\section*{Stranded hydroxyls when a precursor needs two adjacent sites}

\subsection*{Statement}

A long row of surface hydroxyls takes up $\mathrm{HfCl_4}$ by
\begin{equation}
2\,\mathrm{OH^*}+\mathrm{HfCl_4}\;\rightarrow\;(\mathrm{O^*})_2\mathrm{HfCl_2}+2\,\mathrm{HCl},
\label{eq:reaction}
\end{equation}
where the two OH groups must be neighbours in the row. Let $k$ be the rate at which a given pair of neighbouring OH groups reacts, and let $\theta$ be the fraction of sites that have reacted after exposure time $t$.

\textbf{Fixed species.} If bound species neither move nor desorb, then
\begin{equation}
\theta_{\mathrm{fix}}(t)=1-\exp\!\left[-2\left(1-e^{-kt}\right)\right],
\qquad
\theta_{\mathrm{fix}}(\infty)=1-e^{-2}.
\label{eq:fixed}
\end{equation}
The row jams at a coverage of 0.865, and 13.5 percent of the OH groups are stranded: each has lost both neighbours.

\textbf{Mobile species.} If bound species can hop along the row, the jam dissolves. A closed row with an even number of sites reacts completely for every positive hop rate. In the limit of fast hops on a long row,
\begin{equation}
\theta_{\mathrm{mob}}(t)=1-\frac{1}{W\!\left(e^{1+4kt}\right)},
\qquad
\theta_{\mathrm{mob}}(\infty)=1,
\label{eq:mobile}
\end{equation}
where $W$ is the Lambert function, defined for positive argument by $W(z)\,e^{W(z)}=z$.

\subsection*{Premises and conventions}

The setting is a model of a wet-oxidised Si(100) surface whose OH groups stand in parallel, independent rows. At $t=0$ every site carries an OH group. The product of reaction (\ref{eq:reaction}) covers two neighbouring sites and is called a bridge. It blocks no further site. The precursor pressure is constant, so $k$ is constant, and HCl does not react back.

A hop moves a bridge by one site into a neighbouring OH site. The hydrogen of that OH group passes to the site which the bridge releases, so the number of OH groups is conserved. Each allowed hop has the rate $w$. Fixed species have $w=0$.

In patterns, $\circ$ stands for one OH site and $B$ for one bridge. $E_n$ is the probability that $n$ given consecutive sites all carry OH, so that $\theta=1-E_1$. $Q$ is the probability of the pattern $\circ B\,\circ$ on four given consecutive sites. Rows are closed into rings of $N$ sites, and a long row is the limit $N\to\infty$.

\subsection*{An attempt that is wrong}

\emph{The following argument is wrong. It treats mobile bridges, $w>0$, and reaches a false final coverage.}

\begin{quote}
A hop fills one site and releases another, so it leaves the number of OH groups unchanged. The coverage changes through adsorption alone, and each site belongs to two pairs:
\begin{equation}
\frac{dE_1}{dt}=-2kE_2 .
\label{eq:e1}
\end{equation}
Since hops conserve OH groups, they also drop out of the equations for longer runs of OH:
\begin{equation}
\frac{dE_n}{dt}=-(n-1)kE_n-2kE_{n+1},\qquad n\ge 1 .
\label{eq:hierarchy}
\end{equation}
These are the equations for fixed species. Their solution is (\ref{eq:fixed}), whatever the value of $w$. Mobile bridges therefore jam at $\theta=1-e^{-2}$, and 13.5 percent of the OH groups remain however long the exposure lasts.
\end{quote}

\subsection*{The symptom}

A jammed state must have no way out. Take a ring of six sites in the state $\circ B\circ B$. No two OH groups are neighbours, so no precursor can bind, and for $w=0$ the state is final.

For $w>0$ it is not. Each of the two bridges can hop in either direction, and each of these four hops brings the two OH groups together. The new state $\circ\circ BB$ either adsorbs a precursor, at rate $k$, or returns to $\circ B\circ B$ by one of two hops. Let $T_1$ and $T_2$ be the mean times to complete reaction from $\circ B\circ B$ and from $\circ\circ BB$. Conditioning on the first event gives
\begin{equation}
4w\,T_1=1+4w\,T_2,\qquad
(k+2w)\,T_2=1+2w\,T_1 .
\label{eq:sixeq}
\end{equation}
The first equation gives $T_1=T_2+1/(4w)$. Inserted in the second, it leaves $kT_2=3/2$, so that
\begin{equation}
T_1=\frac{1}{4w}+\frac{3}{2k},\qquad T_2=\frac{3}{2k}.
\label{eq:six}
\end{equation}
The allegedly permanent state fills completely in a finite mean time. This time diverges for $w\to0$, which is the case where the state is jammed.

\subsection*{The faulty line}

Equation (\ref{eq:e1}) is correct for mobile bridges. The fault is the step to (\ref{eq:hierarchy}) for $n\ge2$. Hops conserve the number of OH groups, but they do not conserve the number of neighbouring OH pairs, and adsorption needs pairs.

Consider a hop to the right. It needs an OH site directly to the right of the bridge. If the site directly to the left of the bridge carries OH as well, the released site forms a new pair with it. If the second site to the right carries OH, the pair there is destroyed. The gain therefore has the probability $Q$ of the pattern $\circ B\,\circ$, and the loss has the probability of $B\circ\circ$.

The latter equals $E_2-E_3$: the site to the left of the OH pair must have reacted, and its bridge must end there, because the next site carries OH. Hops to the left contribute equally by mirror symmetry. The mended balance for pairs is
\begin{equation}
\frac{dE_2}{dt}=-kE_2-2kE_3+2w\left[\,Q-(E_2-E_3)\right].
\label{eq:pairs}
\end{equation}

The wrong attempt omits the last term. Evaluated with the solution for fixed species, the omitted bracket is
\begin{equation}
Q-(E_2-E_3)=\frac{\left(1-e^{-kt}\right)^3}{3}\,
\exp\!\left[-2\left(1-e^{-kt}\right)\right],
\label{eq:omitted}
\end{equation}
as proved below. It is positive for every $t>0$, so the solution for fixed species fails to satisfy (\ref{eq:pairs}) at every $t>0$ if $w>0$. In the jammed state $E_2=E_3=0$ and $Q=e^{-2}/3$. One third of the stranded OH groups thus have another stranded OH group just beyond the bridge on their right. If hops set in at that point, pairs appear at the initial rate
\begin{equation}
\left.\frac{dE_2}{dt}\right|_{\mathrm{jam}}=\frac{2w}{3}\,e^{-2}>0 ,
\label{eq:restart}
\end{equation}
and adsorption resumes.

\subsection*{Mended derivation}

\paragraph{1. Fixed species.}
Let $w=0$. A run of $n$ OH sites contains $n-1$ pairs, and adsorption on any of them ends the run. It also ends when a precursor binds across one of its two edges, which requires a run of $n+1$. This gives (\ref{eq:hierarchy}), with $E_n(0)=1$.

Set $E_n=e^{-(n-1)kt}\varphi_n$ and $y=2(1-e^{-kt})$. Then
\begin{equation}
\frac{d\varphi_n}{dy}=-\varphi_{n+1},\qquad \varphi_n(0)=1 .
\label{eq:phi}
\end{equation}
Since every $\varphi_n$ is non-negative, none of them increases, and $0\le\varphi_n\le1$. Repeated differentiation gives the Taylor coefficients $(-1)^j/j!$ at $y=0$, and the remainder after $j$ terms is at most $y^j/j!$, which tends to zero. Hence $\varphi_n=e^{-y}$ for every $n$, and
\begin{equation}
E_n=e^{-(n-1)kt}\exp\!\left[-2\left(1-e^{-kt}\right)\right].
\label{eq:en}
\end{equation}
The case $n=1$ proves (\ref{eq:fixed}).

\paragraph{2. The omitted term.}
Still with $w=0$, let $Q_{m,n}$ be the probability of $m$ OH sites, one bridge and $n$ OH sites in sequence, so that $Q=Q_{1,1}$. The pattern forms when a precursor binds inside a run of $m+n+2$ sites. It is lost by adsorption within either flank or across either outer edge:
\begin{equation}
\frac{dQ_{m,n}}{dt}=kE_{m+n+2}-(m+n-2)kQ_{m,n}-k\left(Q_{m+1,n}+Q_{m,n+1}\right).
\label{eq:qmn}
\end{equation}
Set $Q_{m,n}=e^{-(m+n-2)kt}q_{m,n}$. The source term becomes $k\,e^{-3kt}e^{-y}$ for all $m$ and $n$, so a common function $q$ solves all the equations if
\begin{equation}
\frac{dq}{dt}=k\,e^{-3kt}e^{-y}-2k\,e^{-kt}q,\qquad q(0)=0 .
\label{eq:q}
\end{equation}
This solution is unique. Every $q_{m,n}$ lies between 0 and $1/3$, because the loss terms are negative and the source integrates to at most $1/3$. The difference of two solutions obeys equations without a source, and repeated integration bounds it by $y^j/j!$ for every $j$.

The substitution $q=e^{-y}g$ leaves $dg/dt=k\,e^{-3kt}$. Therefore
\begin{equation}
Q=\frac{1-e^{-3kt}}{3}\,\exp\!\left[-2\left(1-e^{-kt}\right)\right].
\label{eq:qsol}
\end{equation}
With $x=e^{-kt}$, equation (\ref{eq:en}) gives $E_2-E_3=(x-x^2)e^{-y}$. Since $(1-x^3)/3-x+x^2=(1-x)^3/3$, the difference is (\ref{eq:omitted}).

\paragraph{3. Complete reaction for every positive hop rate.}
Let $N$ be even and let $k$ and $w$ be positive. Each adsorption removes two OH groups, so their number stays even. A state that has not fully reacted holds at least two.

If two of them are neighbours, adsorption is possible. Otherwise choose two successive OH groups with $m$ bridges between them. The bridge next to the left OH group hops to the left, which moves that OH group past it and reduces $m$ by one. After $m$ such hops the two groups are neighbours, and a precursor can bind.

Each incomplete state thus has a path of positive probability to one with fewer OH groups. The ring has finitely many states, so it reaches $\theta=1$ with probability one as $t\to\infty$. This holds at every even $N$, and the stranded fraction remains zero if $N\to\infty$ is taken afterwards.

\paragraph{4. Fast hops.}
To obtain the coverage at finite exposure, let $w/k\to\infty$ at fixed $N$. Each hop and its reverse have the same rate, so the uniform distribution over all arrangements of a given number $b$ of bridges is stationary. It is also the sole stationary distribution as long as OH sites remain: hops can gather the bridges into one block, and this block can be shifted around the ring one bridge at a time. Between two adsorption events the row therefore reaches the uniform distribution.

An open row of $L$ sites admits ${L-b\choose b}$ arrangements of $b$ bridges, because it is a sequence of $L-b$ objects of which $b$ are bridges. On the ring, the link between the last and the first site is either uncovered or covered by a bridge, which gives
\begin{equation}
{N-b\choose b}+{N-b-1\choose b-1}=\frac{N}{N-b}{N-b\choose b}
\label{eq:ring}
\end{equation}
arrangements. If two given neighbouring sites carry OH, the other sites form an open row of length $N-2$. Hence
\begin{equation}
E_2=\frac{{N-2-b\choose b}}{\frac{N}{N-b}{N-b\choose b}}
=\frac{(N-2b)(N-2b-1)}{N(N-b-1)} .
\label{eq:e2ring}
\end{equation}
Now let $N\to\infty$ with the OH fraction $v=1-2b/N$ held fixed:
\begin{equation}
E_2=\frac{2v^2}{1+v}.
\label{eq:e2}
\end{equation}
By Kurtz's law of large numbers for density-dependent jump processes, $v$ follows a deterministic equation in this limit at fixed $kt$. The theorem applies because the rate is a smooth function of $v$ for $0\le v\le1$. Equation (\ref{eq:e1}) then reads
\begin{equation}
\frac{dv}{dt}=-\frac{4kv^2}{1+v},\qquad v(0)=1 .
\label{eq:v}
\end{equation}
Separation of variables gives
\begin{equation}
\frac1v-1-\ln v=4kt .
\label{eq:implicit}
\end{equation}
With $u=1/v$ this is $u+\ln u=1+4kt$, or $u\,e^u=e^{1+4kt}$. Hence $u=W(e^{1+4kt})$, which proves (\ref{eq:mobile}). Multiplying (\ref{eq:implicit}) by $v$ shows that $4kt\,v\to1$ as $v\to0$. The remaining OH fraction thus falls as $1/(4kt)$ at long exposure and has no plateau.

The plot below shows the remaining OH fraction $1-\theta$ of a long row against $kt$, for fixed species and in the limit of fast hops. The two curves nearly coincide up to about $kt=1$. Beyond that, the curve for fixed species levels off at $e^{-2}$, while the one for mobile species keeps falling and approaches a straight line on the logarithmic axes.

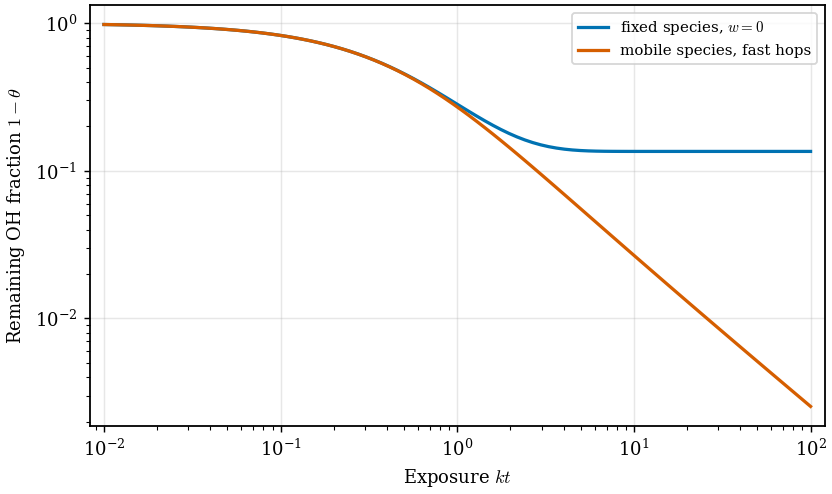

\subsection*{Size of the error in the model surface}

Assume an OH density of $\sigma=$ 5 nm$^{-2}$ and a pair reaction rate of $k=$ 10 s$^{-1}$, and take the fast-hop limit. Two reacted OH groups hold one Hf atom, so the Hf uptake of the first $\mathrm{HfCl_4}$ exposure is
\begin{equation}
\Gamma=\frac{\sigma\theta}{2}.
\label{eq:uptake}
\end{equation}
The table compares the wrong attempt, which uses $\theta_{\mathrm{fix}}$, with the mended result $\theta_{\mathrm{mob}}$.

\begin{center}
\begin{tabular}{lcccc}
\hline
Exposure (s) & \multicolumn{2}{c}{OH left (percent)} & \multicolumn{2}{c}{Hf uptake (nm$^{-2}$)}\\
 & wrong & mended & wrong & mended\\
\hline
0.1 & 28.2 & 27.1 & 1.79 & 1.82\\
1 & 13.5 & 2.68 & 2.16 & 2.43\\
10 & 13.5 & 0.253 & 2.16 & 2.49\\
$\infty$ & 13.5 & 0 & 2.16 & 2.50\\
\hline
\end{tabular}
\end{center}

After 1 s the wrong attempt overstates the remaining OH by a factor of 5.06. It understates the Hf uptake by 0.271 nm$^{-2}$, which is 11.2 percent of the mended value.

For unlimited exposure the wrong attempt predicts 0.677 stranded OH groups per nm$^2$, whereas the mobile model leaves none. The uptake is then understated by the fraction $e^{-2}$, or 13.5 percent. This limiting fraction depends neither on the assumed $\sigma$ nor on the assumed $k$.